# Klein's pair-creation energy when the momentum sphere is not uniformly filled

**Student:** Klein's relation puts the mean energy absorbed per electron–hole pair at

$$\varepsilon=\tfrac{14}{5}E_g+E_{ph}.$$

The gap itself accounts for one $E_g$. Where do the other $\tfrac95E_g$ come from?

**Lecturer:** From carriers that are left with kinetic energy but can no longer ionise. The energy balance per pair is

$$\varepsilon=E_g+\langle K_e\rangle+\langle K_h\rangle+E_{ph}.$$

Here $K_e$ and $K_h$ are the residual kinetic energies, each measured from its own band edge. $E_{ph}$ is the phonon loss of carriers that still go on to ionise.

**Student:** The residual energy ends up as lattice heat too. Isn't it already inside $E_{ph}$?

**Lecturer:** Not with that definition. A carrier's kinetic energy after its last ionisation is booked under $K_e$ or $K_h$, whatever happens to it later. $E_{ph}$ holds the phonon losses before that point, so nothing is counted twice.

**Student:** Then how large can a residual energy be?

**Lecturer:** Up to the ionisation threshold, if we assume that every carrier above it ionises again. Take isotropic parabolic bands with equal electron and hole masses $m$, and let momenta counted from the band edges be conserved. An electron with momentum $p$ and kinetic energy $K=p^2/2m$ creates a pair, which leaves two electrons and a hole. Their total kinetic energy is lowest when each carries $p/3$:

$$3\,\frac{(p/3)^2}{2m}=\frac K3 .$$

Energy conservation then requires $K\ge E_g+K/3$, so the threshold is $E_t=\tfrac32E_g$. Equal masses give a hole the same threshold.

**Student:** That fixes the maximum. The relation needs the mean.

**Lecturer:** This is where the assumption I want to examine enters: residual carriers fill the momentum sphere below threshold *uniformly*. Let $q$ be the momentum divided by its threshold value, and let $u=K/E_t=q^2$. A shell of the sphere has weight $3q^2\,dq$, so

$$\langle u\rangle_0=\int_0^1 3q^4\,dq=\frac35 .$$

The subscript 0 marks the uniform average. Two carriers contribute $2\cdot\tfrac35\cdot\tfrac32E_g=\tfrac95E_g$, and adding the gap gives $\tfrac{14}{5}E_g$.

**Student:** I don't accept the uniform filling. Conservation laws set the edge of the sphere, but they don't say that every state inside it is equally likely.

**Lecturer:** Correct, it is a separate premise. Drop it by giving the filling a tilt:

$$w(u)=1-\lambda u,\qquad \lambda\le 1 .$$

The filling at threshold is then lower than at the centre by the fraction $\lambda$. A negative $\lambda$ describes a sphere that is fuller near its edge. The threshold and $E_{ph}$ stay fixed, so the calculation isolates this one assumption.

**Student:** If I remove a fifth of the carriers near the edge, surely the mean falls by something like a fifth?

**Lecturer:** No, because the mean is normalised by the carriers that remain. We need one more moment, $\langle u^2\rangle_0=\int_0^1 3q^6\,dq=\tfrac37$. Then

$$\langle u\rangle=\frac{\langle u\rangle_0-\lambda\langle u^2\rangle_0}{1-\lambda\langle u\rangle_0}
=\frac{\frac35-\frac37\lambda}{1-\frac35\lambda}.$$

Subtracting the uniform mean leaves

$$\langle u\rangle-\frac35=-\frac{\left(\frac37-\frac9{25}\right)\lambda}{1-\frac35\lambda}
=-\frac{12}{175}\,\frac{\lambda}{1-\frac35\lambda}.$$

The bracket $\tfrac37-\tfrac9{25}$ is the variance of $u$ in the uniform sphere. To first order, the tilt moves the mean by $-\lambda$ times that variance.

**Student:** And in the pair energy?

**Lecturer:** Give both carriers the same tilt and multiply by $2E_t=3E_g$:

$$\varepsilon=\frac{14}{5}E_g+E_{ph}-\frac{36}{175}\,\lambda E_g+O(\lambda^2).$$

That is the first correction. Keeping the denominator gives the full result for this filling:

$$\Delta\varepsilon=-\frac{36}{175}\,\frac{\lambda E_g}{1-\frac35\lambda}.$$

The denominator is positive for every $\lambda\le1$. A sphere thinned towards its edge therefore lowers $\varepsilon$, and one that is fuller there raises it.

**Student:** Put in silicon.

**Lecturer:** At 300 K the gap is 1.12 eV (compiled value, Wing 2021), and the given phonon loss is 0.5 eV per pair. For the tilt I take an assumed model value, $\lambda=$ 0.2, the same for electrons and holes.

| Quantity | Value in eV |
|---|---|
| $\varepsilon$ with uniform filling | 3.636 |
| First-order correction | −0.0461 |
| Full correction for the linear tilt | −0.0524 |
| $\varepsilon$ with the full correction | 3.584 |

The full correction has a magnitude of 1.4 percent of the uniform-filling result. Since $\lambda$ is assumed, this is a result of the model with silicon's gap, not a measured property of silicon.

**Student:** You chose a straight line. A different shape could give a different answer.

**Lecturer:** It does, and the first-order rule shows how. For a filling $w=1-\lambda g(u)$,

$$\langle u\rangle-\langle u\rangle_0=-\lambda\left[\langle g\,u\rangle_0-\langle g\rangle_0\langle u\rangle_0\right]+O(\lambda^2).$$

What counts is the covariance of $g$ with energy. A constant $g$ rescales the filling and drops out. Take $g=u^2$, which has the same dip at threshold but concentrates it nearer the edge. With $\langle u^3\rangle_0=\tfrac13$, the covariance is $\tfrac13-\tfrac37\cdot\tfrac35=\tfrac8{105}$. The correction becomes $-\tfrac8{35}\lambda E_g$, or −0.0512 eV for the same $\lambda$.

**Student:** So the shape matters, but the sign is the same for these two shapes. Can I use the first-order formula for a strong tilt as well?

**Lecturer:** Compare it with the full expression. Their ratio is $1-\tfrac35\lambda$, so at our $\lambda$ the first-order term supplies 88 percent of the full correction. At $\lambda=1$, where the filling falls to zero at threshold, it supplies only two fifths. The full correction there is $-\tfrac{18}{35}E_g$, or −0.576 eV.

The correction $\Delta\varepsilon$ is plotted here against the tilt $\lambda$ of the linear filling, with the gap held at 1.12 eV. The full curve touches the first-order line at $\lambda=0$ and lies below it on both sides. The first-order term therefore understates the lowering for a sphere thinned towards its edge and overstates the rise for one that is fuller there.

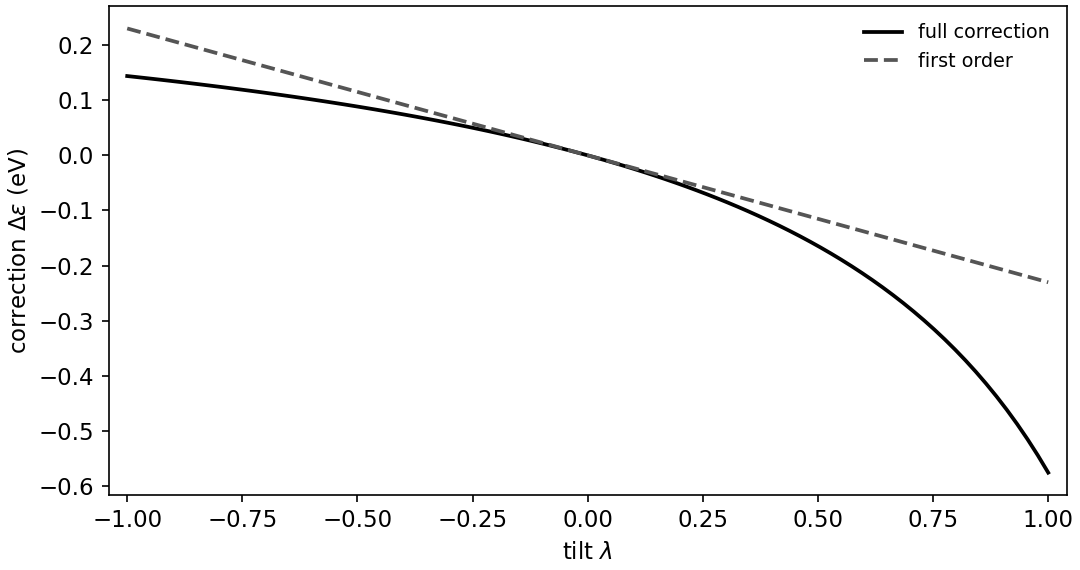

**Student:** What would a pixel notice?

**Lecturer:** The number of pairs per absorbed photon. Let a photon of 6 keV deposit all its energy in the silicon. By the definition of $\varepsilon$, the mean number of pairs is the photon energy divided by $\varepsilon$. Uniform filling gives 1650 pairs and the tilted filling gives 1674, a difference of 24.

**Student:** Then a measured pair yield would tell me $\lambda$.

**Lecturer:** Not by itself. In the energy balance, a lower $E_{ph}$ with uniform filling gives the same $\varepsilon$ as a positive $\lambda$ with the original $E_{ph}$. Here the two match if $E_{ph}$ is reduced by 0.0524 eV. One mean yield fixes the sum of the two contributions; separating them takes an independent value of $E_{ph}$ or of the residual energies.